# Does flare bias correction converge when the bias itself changes the pattern density?

I want to print 130 nm dark lines on a 300 nm pitch at a wavelength of 248 nm, with 4 percent of the light scattered. Flare narrows the lines, so I widen them on the mask. But wider mask lines lower the open fraction of the mask, which lowers the flare, which changes the width I need. If I keep recomputing density, flare and mask width in turn, does the loop settle? Can the result depend on where I start, and how many passes do I need?

---

## Answer

Each pass multiplies the largest error in mask width by at most

$$q=\frac{S\,T}{M\,p},$$

where $p$ is the pitch, $T$ the total weight of the flare kernel, $S$ the magnitude of the change in printed width per unit flare, and $M$ the mask error factor at fixed flare. The ratio $S/M$ is to be taken at its largest over flare levels from $0$ to $T$. If $q<1$, the loop converges to one and the same bias from every starting mask. The first five problems below establish this and its consequences, the sixth supplies $S$ and $M$ from an image model, and the seventh treats your case.

### Model and conventions

Lengths are given at wafer scale, and intensities in units of the intensity under a large clear area.

**Pattern.** Opaque parallel lines of pitch $p$ fill a region $\Omega$. Their mask width $w(\mathbf r)$ may vary slowly on the scale of $p$, and each line is taken to image as it would in an infinite grating of the local width. That image, without scatter, is $I_0(x;w)$. It is even in the distance $x$ from the line centre.

**Density.** The density $d$ is the open fraction of the mask. Inside $\Omega$ it is $d=1-w/p$. Outside $\Omega$ it is a fixed function with values between $0$ and $1$, which the correction leaves alone.

**Flare.** The flare is modelled as the density convolved with an even, non-negative kernel $K$:

$$F(\mathbf r)=\int K(\mathbf r-\mathbf r')\,d(\mathbf r')\,\mathrm d^2r',\qquad \int K\,\mathrm d^2r=T,\quad 0<T<1. \tag{1}$$

The kernel is broad compared with $p$, and $F$ is treated as constant across one period. The total image is $I=(1-T)I_0+F$, so that a clear mask gives $I=1$.

**Resist.** Resist remains where $I$ is below a fixed threshold $I_{\rm th}$. The printed width $C$, the critical dimension, therefore obeys

$$(1-T)\,I_0(C/2;w)+F=I_{\rm th}. \tag{2}$$

The target is $C=C_0$ for every line, and the bias is $w-C_0$. The size of a function $u$ on $\Omega$ is measured by $\|u\|=\sup_\Omega|u|$.

### Problem 1. How much can a change of mask change the flare?

*Find the range of $F$, and bound the difference between the flare maps of two masks $w$ and $v$ with the same surroundings.*

**Solution.** Since $0\le d\le1$ and $K\ge0$, equation (1) gives

$$0\le F\le T$$

for every mask. Write $F[w]$ for the flare map of mask $w$. The surroundings contribute equally to $F[w]$ and $F[v]$ and cancel in the difference:

$$F[w](\mathbf r)-F[v](\mathbf r)=-\frac1p\int_\Omega K(\mathbf r-\mathbf r')\,\big[w(\mathbf r')-v(\mathbf r')\big]\,\mathrm d^2r'. \tag{3}$$

The minus sign says that wider lines give less flare. The bracket is at most $\|w-v\|$ in magnitude, and the integral of $K$ over $\Omega$ is at most $T$. Hence

$$\|F[w]-F[v]\|\le\frac Tp\,\|w-v\|. \tag{4}$$

The shape and range of the kernel have dropped out. Equality holds when the array fills the plane and $w-v$ is constant.

### Problem 2. What mask width does a given flare call for?

*Define $M=\partial C/\partial w$ at fixed $F$, and $S=|\partial C/\partial F|$ at fixed $w$. Find the width $g(F)$ that prints on target under flare $F$, and its derivative.*

**Solution.** Let

$$E(d)=I_0\big(C_0/2;\;p(1-d)\big)$$

be the scatter-free intensity at the target edge position, as a function of density. We need three premises, which Problem 6 verifies for a specific image:

1. $I_0$ is continuously differentiable, with $\partial_xI_0>0$ for $0<x<p/2$.
2. $E'(d)>0$ for $0<d<1$, so opening the mask brightens the edge position.
3. For every $F$ in $[0,T]$, the equation

$$(1-T)\,E(1-w/p)+F=I_{\rm th} \tag{5}$$

has a solution with $0<w<p$.

By premise 2 this solution is unique, and it defines $g(F)$. Differentiating (2) gives

$$(1-T)\left(\tfrac12\,\partial_xI_0\,\mathrm dC+\partial_wI_0\,\mathrm dw\right)+\mathrm dF=0.$$

At the target edge $\partial_wI_0=-E'/p$, so

$$\mathrm dC=M\,\mathrm dw-S\,\mathrm dF,\qquad M=\frac{2E'}{p\,\partial_xI_0},\qquad S=\frac{2}{(1-T)\,\partial_xI_0}. \tag{6}$$

Both coefficients are positive: a wider mask line prints wider, and flare narrows a dark line. Holding the printed width on target means $\mathrm dC=0$, and therefore

$$g'(F)=\frac SM=\frac{p}{(1-T)\,E'(d)}. \tag{7}$$

The image slope $\partial_xI_0$ cancels in this ratio. Because $g$ increases, every width that the correction can return lies between

$$w_-=g(0)\qquad\text{and}\qquad w_+=g(T).$$

### Problem 3. When does the loop converge?

*One pass computes the density from the current widths, the flare from the density, and new widths from the flare:*

$$w_{n+1}=\Phi[w_n],\qquad \Phi[w](\mathbf r)=g\big(F[w](\mathbf r)\big).$$

*Show that $\Phi$ is a contraction when $q<1$, and bound the error after $n$ passes.*

**Solution.** By Problem 1, the flare of any mask lies in $[0,T]$, where $g$ is defined. By Problem 2, the new widths lie in $[w_-,w_+]$. So $\Phi$ maps the set of masks with $0\le w\le p$ into itself.

At each point of $\Omega$, the mean value theorem and (7) bound the difference of two values of $g$ by the largest $S/M$ times the difference in flare. Combining this with (4) gives

$$\boxed{\;\|\Phi[w]-\Phi[v]\|\le q\,\|w-v\|,\qquad q=\frac Tp\,\max_{0\le F\le T}\frac SM\;} \tag{8}$$

where $S$ and $M$ are evaluated on target, at $w=g(F)$. For constant $S$ and $M$ this is $q=ST/(Mp)$. The two factors are the two halves of the loop: $T/p$ turns a width change into a flare change, and $S/M$ turns the flare change back into a width change.

Now let $q<1$.

*Existence.* Applying (8) repeatedly gives $\|w_{n+1}-w_n\|\le q^n\|w_1-w_0\|$. The steps are bounded by a convergent geometric series, so $w_n$ converges uniformly to a limit $w_*$. By (8) the map $\Phi$ is continuous, so $w_*=\Phi[w_*]$. This equation says that every line of the mask $w_*$ prints at $C_0$ under the flare that this same mask produces.

*Uniqueness.* If $w_*$ and $v_*$ both have that property, (8) gives $\|w_*-v_*\|\le q\,\|w_*-v_*\|$. With $q<1$ this forces $w_*=v_*$. The starting mask has no influence on the limit. These two steps are Banach's fixed-point theorem for this map.

*Error known in advance.* Start from the unbiased mask, $w_0=C_0$. Since $w_*$ lies in $[w_-,w_+]$,

$$\|w_n-w_*\|\le q^n\Delta,\qquad \Delta=\max\big(|w_+-C_0|,\;|C_0-w_-|\big). \tag{9}$$

*Error known from the last step.* The steps after pass $n$ are at most $q,q^2,\dots$ times $\|w_n-w_{n-1}\|$. Summing them gives a stopping rule:

$$\|w_n-w_*\|\le\frac{q}{1-q}\,\|w_n-w_{n-1}\|. \tag{10}$$

### Problem 4. Can the factor be improved, and what happens above 1?

*Let the array fill the plane. Find the uniform solution, and follow a small error about it through one pass.*

**Solution.** A uniform mask has $F=Td$, so (5) becomes

$$(1-T)\,E(d_\infty)+T\,d_\infty=I_{\rm th},\qquad w_\infty=p\,(1-d_\infty). \tag{11}$$

This has one solution whatever the value of $q$, because $w-g\big(T(1-w/p)\big)$ increases with $w$, is negative at $w=0$ and is positive at $w=p$. Let $q_\infty$ be the value of $ST/(Mp)$ at this solution. By its definition, $q_\infty\le q$.

Put $w_n=w_\infty+e_n$. To first order in $e_n$, equations (3) and (7) give

$$e_{n+1}(\mathbf r)=-\frac{q_\infty}{T}\int K(\mathbf r-\mathbf r')\,e_n(\mathbf r')\,\mathrm d^2r'.$$

An error proportional to $\cos(\mathbf k\cdot\mathbf r)$ keeps its shape and is multiplied by

$$\mu(\mathbf k)=-q_\infty\,\frac{\hat K(\mathbf k)}{T},\qquad \hat K(\mathbf k)=\int K(\mathbf r)\cos(\mathbf k\cdot\mathbf r)\,\mathrm d^2r.$$

Since $K\ge0$, we have $|\hat K|\le T$, with $\hat K(0)=T$. A uniform error is thus multiplied by $-q_\infty$, and no other mode decays more slowly. It changes sign at each pass, because lines that are too wide give too little flare, which calls for lines that are too narrow.

The factor $ST/(Mp)$ is therefore attained. For $q_\infty>1$ a small uniform error grows in alternating steps, although the solution (11) exists.

Damping removes this instability for kernels with $\hat K\ge0$. Take $w_{n+1}=(1-\theta)w_n+\theta\,\Phi[w_n]$. The multiplier becomes $1-\theta(1+q_\infty\hat K/T)$, which lies between $1-\theta(1+q_\infty)$ and $1-\theta$. The choice $\theta=2/(2+q_\infty)$ makes these limits equal and opposite, and every mode of the linearised loop is multiplied by at most

$$\frac{q_\infty}{2+q_\infty}<1$$

in magnitude.

The same linearisation shows why $M$ must be specified at fixed flare. If the whole array is widened by $\mathrm dw$, its flare changes by $-T\,\mathrm dw/p$, and (6) gives

$$\frac{\mathrm dC}{\mathrm dw}=M+\frac{ST}{p}=M\,(1+q_\infty).$$

The quantity in (8) is $M$, and this whole-array slope exceeds it by the factor $1+q_\infty$.

### Problem 5. What is the converged bias at the border of an array?

*Let the array fill the half-plane $X>0$, with its lines parallel to the border and a clear field at $X<0$. Assume that the kernel, integrated along the lines, is $(T/2L)\,e^{-|X|/L}$ with $L\gg p$. Hold $S/M$ at its value for the uniform array, take $q_\infty<1$, and find the extra width $b(X)=w_*(X)-w_\infty$.*

**Solution.** Relative to the uniform array, the density is higher by $1-d_\infty=w_\infty/p$ in the clear field and lower by $b/p$ in the array. The flare at $X>0$ therefore exceeds its uniform value by

$$\delta F=\frac{Tw_\infty}{2p}\,e^{-X/L}-\frac{T}{2Lp}\int_0^\infty e^{-|X-X'|/L}\,b(X')\,\mathrm dX'.$$

The fixed-point condition is $b=(S/M)\,\delta F$, that is,

$$b(X)=\frac{q_\infty w_\infty}{2}\,e^{-X/L}-\frac{q_\infty}{2L}\int_0^\infty e^{-|X-X'|/L}\,b(X')\,\mathrm dX'.$$

Try $b=A\,e^{-\gamma X/L}$ with $\gamma>0$ and $\gamma\ne1$. Splitting the integral at $X'=X$ gives

$$\frac1{2L}\int_0^\infty e^{-|X-X'|/L}\,e^{-\gamma X'/L}\,\mathrm dX'=\frac{e^{-\gamma X/L}}{1-\gamma^2}-\frac{e^{-X/L}}{2(1-\gamma)}.$$

The terms in $e^{-\gamma X/L}$ balance if $\gamma^2=1+q_\infty$. The terms in $e^{-X/L}$ cancel if $A=w_\infty(\gamma-1)$. Hence

$$b(X)=w_\infty\left(\sqrt{1+q_\infty}-1\right)\exp\!\left(-\sqrt{1+q_\infty}\;\frac XL\right). \tag{12}$$

The uniqueness argument of Problem 3 applies to this linear equation, so there is no other bounded solution.

A single pass from the uniform mask would give $b=\tfrac12q_\infty w_\infty e^{-X/L}$. The feedback lowers the border value to $q_\infty w_\infty/(1+\sqrt{1+q_\infty})$ and shortens the decay length to $L/\sqrt{1+q_\infty}$. The border value does not depend on $L$.

### Problem 6. What are $M$, $S$ and $q$ for a two-beam image?

*Assume scalar imaging of a thin binary mask, in focus and without aberrations. The illumination is a dipole of two equal, mutually incoherent plane waves with direction sines $\pm\lambda/(2p)$ across the lines. The numerical aperture satisfies*

$$\frac{\lambda}{2p}<\mathrm{NA}<\frac{3\lambda}{2p}. \tag{13}$$

*Find the image, verify the premises of Problem 2, and evaluate (8).*

**Solution.** In one period the mask is open from $x=w/2$ to $x=p-w/2$. Its Fourier amplitudes of order $0$ and $\pm1$ are

$$a_0=d,\qquad a_{\pm1}=\frac1p\int_{w/2}^{p-w/2}e^{\mp2\pi ix/p}\,\mathrm dx=-s,\qquad s\equiv\frac{\sin\pi d}{\pi}.$$

For the wave at $+\lambda/(2p)$, order $m$ has direction sine $(m+\tfrac12)\lambda/p$. By (13) the pupil passes $m=0$ and $m=-1$ and blocks the rest. The other wave gives the mirror image, which has the same intensity. So

$$I_0=\left|d-s\,e^{-2\pi ix/p}\right|^2=d^2+s^2-2ds\cos\frac{2\pi x}{p}.$$

For $0<d<1$ this rises from $x=0$ to $x=p/2$, which is premise 1. Solving (2) for the printed width gives

$$C=\frac p\pi\arccos\frac{d^2+s^2-(I_{\rm th}-F)/(1-T)}{2ds}. \tag{14}$$

With $\kappa=\cos(\pi C_0/p)$, the edge intensity and its derivatives are

$$E=d^2+s^2-2\kappa ds,$$

$$E'=2(d-\kappa s)+2(s-\kappa d)\cos\pi d,$$

$$E''=4\cos^2\pi d-4\kappa\cos\pi d+2\pi\kappa d\sin\pi d.$$

Take a target with $0<\kappa<2/\pi$. For $0<d\le\tfrac12$ we have $2d/\pi\le s\le d$ and $\cos\pi d\ge0$, so the first term of $E'$ is positive and the second is non-negative. For $\tfrac12\le d<1$ we have $\cos\pi d\le0$, so $E''>0$ and $E'$ keeps growing from its positive value at $d=\tfrac12$. This proves premise 2.

Since $E$ runs from $E(0)=0$ to $E(1)=1$, equation (5) can be solved for every $F$ in $[0,T]$ provided that

$$T<I_{\rm th}<1-T. \tag{15}$$

This is premise 3.

The slope at the target edge is $\partial_xI_0=(4\pi/p)\,ds\sin(\pi C_0/p)$, and (6) becomes

$$M=\frac{E'(d)}{2\pi ds\sin(\pi C_0/p)},\qquad S=\frac{p}{2\pi(1-T)\,ds\sin(\pi C_0/p)}. \tag{16}$$

The lowest density that the correction can return is $d_{\min}=1-w_+/p$. If $d_{\min}\ge\tfrac12$, then $E'$ is smallest there, and (7) and (8) give

$$q=\frac{T}{(1-T)\,E'(d_{\min})}. \tag{17}$$

The wavelength does not appear in (17). It enters through the dipole angle and the condition (13).

### Problem 7. Your lines

*Take $C_0$ = 130 nm, $p$ = 300 nm, $\lambda$ = 248 nm and $T$ = 0.04. Use the image model of Problem 6 with an assumed numerical aperture of 0.6. Assume that the dose is set so that an unbiased mask would print on target without scatter. Find $q$, the bias, and the number of passes needed for an assumed tolerance of 0.1 nm in mask width. The results are those of this model.*

**Solution.**

*Conditions.* The limits in (13) are 0.413 and 1.24, and the assumed aperture lies between them. The target gives $\kappa$ = 0.208, which is between $0$ and $2/\pi$. The dose condition fixes the threshold at $I_{\rm th}=E(1-C_0/p)$ = 0.3447, which satisfies (15).

*Contraction factor.* Solving (5) at $F=0$ and at $F=T$ gives $w_-$ = 125.38 nm and $w_+$ = 139.02 nm. Then $d_{\min}$ = 0.5366, which is above $\tfrac12$, and $E'(d_{\min})$ = 0.895. Equation (17) gives

**$q$ = 0.0466.**

This is below 1, so the loop converges to a unique bias. That holds for any outline of the array, any fixed surroundings and any non-negative kernel of this total weight.

*Uniform array.* Equation (11) gives $d_\infty$ = 0.5570, a flare of 2.23 percent and $w_\infty$ = 132.89 nm. The bias is 2.89 nm.

At this solution (16) gives $M$ = 0.852 and $S$ = 291 nm per unit flare, or 2.91 nm per percentage point. Hence $q_\infty=ST/(Mp)$ = 0.0456.

The table follows the loop from the unbiased mask. Each row lists the flare $T(1-w_n/p)$ of that mask and the width that it prints according to (14). Solving (5) with that flare gives the next row.

| Pass $n$ | Mask width $w_n$ (nm) | Flare (percent) | Printed width (nm) | $w_n-w_\infty$ (nm) |
|---|---|---|---|---|
| 0 | 130.000 | 2.2667 | 127.433 | -2.8903 |
| 1 | 133.022 | 2.2264 | 130.117 | 0.1319 |
| 2 | 132.884 | 2.2282 | 129.995 | -0.0060 |
| 3 | 132.891 | 2.2281 | 130.000 | 0.0003 |

The error alternates in sign. The ratio of the last two errors, before rounding, is −0.0456, in agreement with the multiplier $-q_\infty$ of Problem 4. After two passes the stopping rule (10) bounds the error by 0.0067 nm without using the solution.

*Border with a clear field.* For the assumed exponential kernel, the linearised result (12) adds 3.00 nm at the border, for a mask width of 135.89 nm there. The addition decays into the array over a length of 0.978 $L$.

*Number of passes.* One pass leaves the uniform array 0.13 nm too wide on the mask, which exceeds the tolerance. For arbitrary surroundings, (9) with $\Delta$ = 9.02 nm bounds the error by 0.42 nm after one pass and by 0.020 nm after two. **Two passes therefore bring every line within 0.1 nm of its unique corrected mask width**, which for the uniform array is 132.89 nm.

The scattered fraction $T$ is varied in the plot, which shows the error $|w_n-w_\infty|$ of the uniform array and the bound (9) after one and two passes from the unbiased mask, with $C_0$ = 130 nm, $p$ = 300 nm and the threshold held fixed. The second pass gains less as $T$ grows, because $q$ grows with it. At your 4 percent both one-pass curves lie above the tolerance of 0.1 nm and both two-pass curves below it, while at the highest flare shown the bound no longer guarantees that two passes suffice.

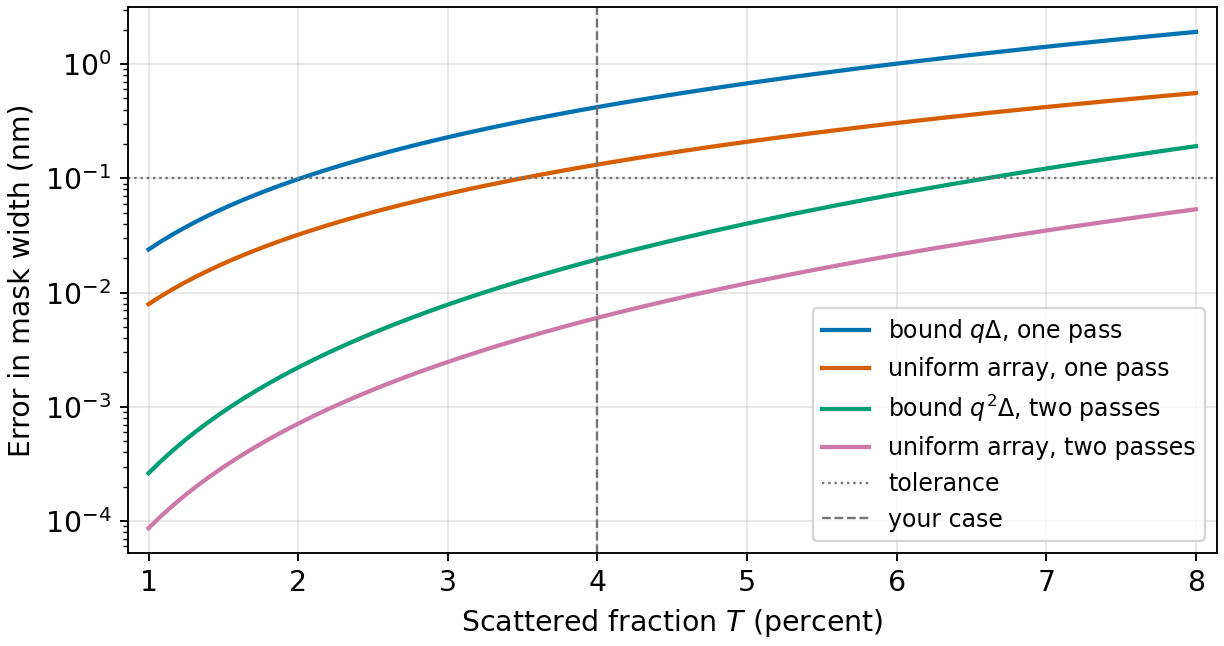

